\section*{Firsov stopping cross section from the impact-parameter loss}

An ion that passes an atom at impact parameter $b$ loses an energy $T(b)$ to the electrons. The electronic stopping cross section sums this loss over all impact parameters,
\begin{equation}
S_e=\int_0^\infty T(b)\,2\pi b\,db ,
\end{equation}
and has the dimension energy times area. In a target with $N$ randomly placed atoms per volume, the mean electronic loss per path length is $N S_e$. The six problems below build $T(b)$ from the exchange of electrons between ion and atom, integrate it, and apply the result to antimony implanted into a model silicon target.

Conventions: SI units; $m$ is the electron mass, $e>0$ the elementary charge, $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ the Bohr radius. The ion has atomic number $Z_1$ and speed $v$, the target atom has atomic number $Z_2$ and is at rest, and $Z=Z_1+Z_2$.

\subsection*{Problem 1: Electrons crossing a plane}

A degenerate electron gas fills all states with wave number below $k$, with two spin states each. Find its density $n$ and the number $J$ of electrons that cross a unit area from one side per unit time.

\textbf{Solution.} The density of states in wave-vector space, per volume and with spin, is $2/(2\pi)^3$. The filled sphere has volume $4\pi k^3/3$, so
\begin{equation}
n=\frac{2}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{k^3}{3\pi^2}.
\end{equation}
An electron with wave number $q$ at angle $\theta$ to the normal approaches the plane with velocity $\hbar q\cos\theta/m$. Electrons that cross from one side fill the hemisphere $0\le\theta\le\pi/2$:
\begin{equation}
J=\frac{2}{(2\pi)^3}\int_0^k\!\int_0^{\pi/2}\frac{\hbar q\cos\theta}{m}\,2\pi q^2\sin\theta\,d\theta\,dq .
\end{equation}
The angular integral of $\sin\theta\cos\theta$ gives $1/2$ and the radial integral of $q^3$ gives $k^4/4$. Hence
\begin{equation}
J=\frac{\hbar k^4}{16\pi^2 m}.
\end{equation}
The fourth power makes the exchange sensitive to the local electron density: $J\propto n^{4/3}$.

\subsection*{Problem 2: The crossing rate in a Thomas--Fermi atom}

In a neutral Thomas--Fermi atom of nuclear charge $Ze$, an electron at distance $r$ has potential energy $-U(r)$ with
\begin{equation}
U(r)=\frac{Ze^2}{4\pi\varepsilon_0 r}\,\chi\!\left(\frac{r}{a}\right),\qquad \chi(0)=1,\quad \chi(\infty)=0 ,
\end{equation}
and the highest filled level lies at zero energy. Find the length $a$ for which $\chi$ obeys an equation free of $Z$, and express $J$ through $\chi$.

\textbf{Solution.} The highest filled level fixes the local wave number through $\hbar^2k^2/(2m)=U$. With the definition of $a_0$ this reads
\begin{equation}
k^2=\frac{2Z\chi}{a_0 r}.
\end{equation}
The electrostatic potential is $U/e$, and Poisson's equation for $r>0$ is $\nabla^2(U/e)=en/\varepsilon_0$. For a spherical function $\nabla^2 f=r^{-1}d^2(rf)/dr^2$, so that, with primes for derivatives with respect to $t=r/a$,
\begin{equation}
\chi''=\frac{4\pi a^2 r}{Z}\,n=\frac{4a^2r}{3\pi Z}\left(\frac{2Z\chi}{a_0r}\right)^{3/2}
=\frac{8\sqrt2}{3\pi}\,Z^{1/2}\left(\frac{a}{a_0}\right)^{3/2}\frac{\chi^{3/2}}{t^{1/2}} .
\end{equation}
The factor in front of $\chi^{3/2}/t^{1/2}$ becomes 1 for
\begin{equation}
a=C\,a_0Z^{-1/3},\qquad C=\left(\frac{9\pi^2}{128}\right)^{1/3},
\end{equation}
where $C=$ 0.885. The equation $\chi''=\chi^{3/2}/t^{1/2}$ and its two boundary conditions contain no $Z$, so one function $\chi(t)$ serves every $Z$ in this model.

Inserting $k^2$ into the result of Problem 1 gives
\begin{equation}
J=\frac{\hbar Z^2}{4\pi^2 m a_0^2}\,\frac{\chi^2(r/a)}{r^2}.
\end{equation}

\subsection*{Problem 3: Energy loss by momentum exchange}

Firsov's model rests on these premises:
\begin{itemize}
\item The ion moves on a straight line at constant speed $v$ during the encounter.
\item The plane midway between the nuclei, perpendicular to the line that joins them, divides the electrons of the ion from those of the atom.
\item Electrons cross this plane at the rate $J$ from each side. At distance $r$ from the nuclei, $J$ is that of a neutral Thomas--Fermi atom with $Z=Z_1+Z_2$.
\item The momentum counted is the drift momentum: $mv$ for an electron that leaves the ion, zero for one that leaves the atom.
\end{itemize}
Write $T(b)$ as an integral and find how it depends on $v$ and $Z$.

\textbf{Solution.} Each electron that leaves the ion removes the momentum $mv$, and the electron that replaces it brings none. The ion therefore feels a drag force
\begin{equation}
F=mv\int J\,dS ,
\end{equation}
with the integral taken over the dividing plane. The work done against this force along the path is the loss, $T=\int F\,dx$.

Let $x$ be the ion's position along its path, measured from the point of closest approach. The distance between the nuclei is $R=\sqrt{b^2+x^2}$. A point of the plane at distance $\rho$ from the line of the nuclei lies at $r=\sqrt{R^2/4+\rho^2}$ from both of them. At fixed $R$, $\rho\,d\rho=r\,dr$, so $dS=2\pi r\,dr$ and $r$ runs from $R/2$ to infinity:
\begin{equation}
T(b)=\frac{\hbar vZ^2}{2\pi a_0^2}\int_{-\infty}^{\infty}dx\int_{R/2}^{\infty}\frac{\chi^2(r/a)}{r}\,dr .
\end{equation}
Now measure lengths in units of $a$, with $x=a\xi$, $r=at$ and $b=a\beta$. The inner integral keeps its form, since $dr/r=dt/t$, and the outer one gives a factor $a=Ca_0Z^{-1/3}$:
\begin{equation}
T(b)=\frac{\hbar v}{a_0}\,Z^{5/3}\,\frac{C}{2\pi}\,G\!\left(\frac{b}{a}\right),\qquad
G(\beta)=\int_{-\infty}^{\infty}d\xi\int_{\frac12\sqrt{\beta^2+\xi^2}}^{\infty}\frac{\chi^2(t)}{t}\,dt .
\end{equation}
The function $G$ contains neither $v$ nor $Z$. It falls as $\beta$ grows, because the lower limit of the inner integral rises while the integrand is positive.

The closed form of the model replaces $CG/(2\pi)$ by a fifth-power law with two pure numbers $\kappa$ and $\lambda$:
\begin{equation}
T(b)=\frac{T_0}{(1+b/b_0)^5},\qquad
T_0=\kappa\,\frac{\hbar v}{a_0}\,Z^{5/3},\qquad
b_0=\frac{a_0}{\lambda Z^{1/3}} .
\end{equation}
The amplitude inherits the factor $vZ^{5/3}$. The length $b_0$ is a fixed multiple of $a$ and inherits the factor $Z^{-1/3}$. The shape of the fifth-power law is a further premise of everything that follows.

\subsection*{Problem 4: The stopping cross section}

Integrate the fifth-power law over all impact parameters and find the dependence of $S_e$ on $v$ and $Z$.

\textbf{Solution.} With $y=b/b_0$ the area element is $2\pi b\,db=2\pi b_0^2\,y\,dy$, and
\begin{equation}
S_e=2\pi b_0^2T_0\int_0^\infty\frac{y\,dy}{(1+y)^5}.
\end{equation}
Writing $y=(1+y)-1$ splits the integrand into two powers:
\begin{equation}
\int_0^\infty\left[\frac{1}{(1+y)^4}-\frac{1}{(1+y)^5}\right]dy=\frac13-\frac14=\frac1{12}.
\end{equation}
Therefore
\begin{equation}
S_e=\frac{\pi b_0^2T_0}{6}.
\end{equation}
This equals the cross section of a disc of radius $b_0/\sqrt6$ inside which every passage costs the full $T_0$.

Inserting $T_0$ and $b_0$ gives
\begin{equation}
S_e=\frac{\pi\kappa}{6\lambda^2}\,\hbar a_0\,v\,(Z_1+Z_2).
\end{equation}
The powers of $Z$ combine as $5/3-2/3=1$: a larger $Z$ raises the loss in a central passage but shrinks the area over which it acts. For an ion of mass $M_1$ and non-relativistic energy $E$, $v=\sqrt{2E/M_1}$, so $S_e$ grows as $\sqrt E$.

\subsection*{Problem 5: Which impact parameters contribute}

A trajectory simulation often counts collisions up to a largest impact parameter $b_c$. Find the fraction $f$ of $S_e$ that comes from $b>b_c$.

\textbf{Solution.} Let $y_c=b_c/b_0$. The same splitting of the integrand, now with lower limit $y_c$, gives
\begin{equation}
f=12\int_{y_c}^{\infty}\frac{y\,dy}{(1+y)^5}
=\frac{4}{(1+y_c)^3}-\frac{3}{(1+y_c)^4}
=\frac{1+4y_c}{(1+y_c)^4}.
\end{equation}
At $y_c=0$ the fraction is 1, as it must be. Setting $f=1/2$ yields $y_c=$ 0.628: half of the stopping comes from passages closer than this multiple of $b_0$.

The fraction $f$ falls much more slowly with the cutoff than the loss $T(b)/T_0$ falls with the impact parameter: at the marked value, where half of $S_e$ still lies outside, the loss in one passage is already down to 8.7\% of $T_0$. Both curves are plotted against lengths in units of $b_0$, so they hold for every $v$ and $Z$ within the fifth-power law.

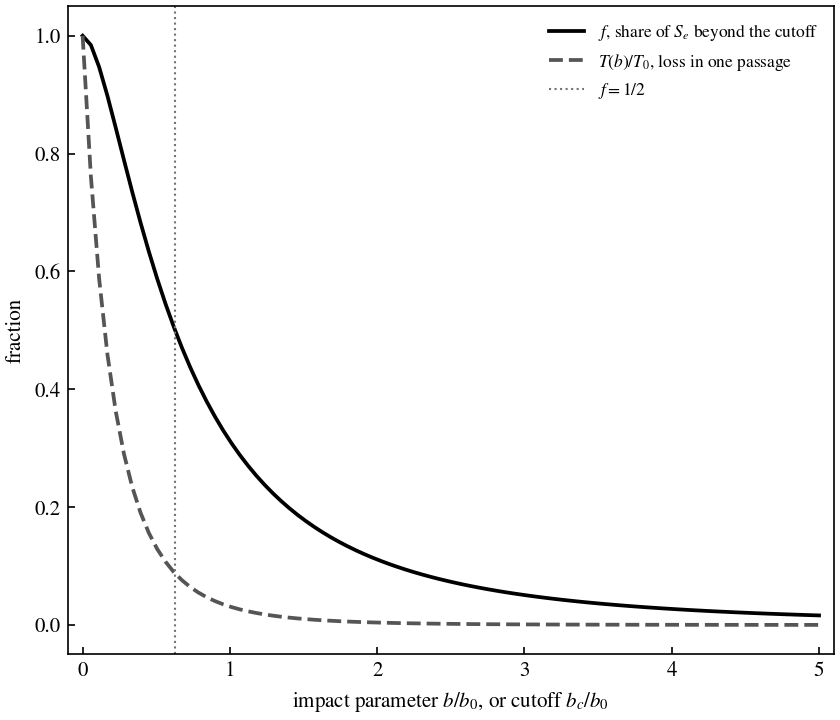

Suppose the simulation assigns one collision partner to each path segment $L=N^{-1/3}$ and places the impact point at random, uniformly over a disc of radius $b_c$. The cylinder swept by the disc must hold one atom on average, $N\pi b_c^2L=1$, which fixes
\begin{equation}
b_c=\frac{1}{\sqrt\pi\,N^{1/3}} .
\end{equation}
The mean loss per segment is then
\begin{equation}
\overline{T}=\frac{1}{\pi b_c^2}\int_0^{b_c}T(b)\,2\pi b\,db=(1-f)\,\frac{S_e}{\pi b_c^2}=(1-f)\,NS_eL .
\end{equation}
The simulation misses the fraction $f$ of the electronic stopping. Dividing every sampled $T(b)$ by $1-f$ restores the mean value $NS_eL$.

\subsection*{Problem 6: Antimony at 100 keV in a model silicon target}

An antimony ion with $Z_1=$ 51, mass 121 amu and energy 100 keV enters a target with $Z_2=$ 14. The target is a random array of atoms with an assumed density $N=$ 5 × 10²² cm$^{-3}$. The assumed coefficients of the loss law are $\kappa=$ 0.35 and $\lambda=$ 0.16. Find:
\begin{enumerate}
\item[(a)] the loss in a central passage, $S_e$, and the electronic loss per path length;
\item[(b)] the fraction of $S_e$ missed by the simulation of Problem 5;
\item[(c)] the energy lost over a path of 20 nm if electronic stopping acts alone;
\item[(d)] the change in $S_e$ when arsenic, with atomic number 33 and mass 75 amu, replaces antimony.
\end{enumerate}

\textbf{Solution.} (a) The speed is $v=\sqrt{2E/M_1}=$ 3.99 × 10⁵ m/s, and $Z=$ 65. The two parameters of the loss law follow:
\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Formula & Model value\\
\hline
$b_0$ & $a_0/(\lambda Z^{1/3})$ & 0.0823 nm\\
$T_0$ & $\kappa\hbar vZ^{5/3}/a_0$ & 1.83 keV\\
$S_e$ & $\pi b_0^2T_0/6$ & 6.47 × 10⁻¹⁴ eV\,cm$^2$\\
$NS_e$ & & 324 eV/nm\\
\hline
\end{tabular}
\end{center}
The loss $T_0$ is less than one twentieth of the ion energy. The electronic loss in a single encounter therefore changes the speed by less than one twentieth, which agrees with the constant speed taken in Problem 3.

(b) The disc radius is $b_c=$ 0.153 nm, so $y_c=$ 1.86, and the fraction beyond it is $f=$ 12.6\%. The truncated simulation gives a mean loss of 76.8 eV per segment. Division by $1-f$ raises this to 87.8 eV, which is $NS_eL$.

(c) Let $E_0$ be the initial energy and $S_0$ the cross section at $E_0$. Since $S_e\propto\sqrt E$, the energy along the path length $s$ obeys
\begin{equation}
\frac{dE}{ds}=-NS_0\sqrt{\frac{E}{E_0}} .
\end{equation}
Separating the variables and integrating from $E_0$ gives
\begin{equation}
2\sqrt{E_0}\left(\sqrt{E_0}-\sqrt{E}\right)=NS_0\,s
\quad\Longrightarrow\quad
E(s)=E_0\left(1-\frac{NS_0\,s}{2E_0}\right)^2 ,
\end{equation}
valid for $s\le 2E_0/(NS_0)$. After 20 nm the ion has lost 6.37 keV. The constant-rate estimate $NS_0s=$ 6.47 keV is larger, because the stopping falls as the ion slows. Here $s$ is measured along the trajectory; losses to recoiling nuclei are left out by the premise of this part.

(d) In the same target, with the same $\kappa$ and $\lambda$, the ratio of the cross sections at equal energy is
\begin{equation}
\frac{S_e(\mathrm{As})}{S_e(\mathrm{Sb})}=
\frac{Z_{\mathrm{As}}+Z_2}{Z_{\mathrm{Sb}}+Z_2}
\sqrt{\frac{M_{\mathrm{Sb}}}{M_{\mathrm{As}}}} ,
\end{equation}
which equals 0.918. At equal speed the square root drops out and the ratio is 0.723. The higher speed of the lighter ion at equal energy thus offsets part, but not all, of its smaller atomic number.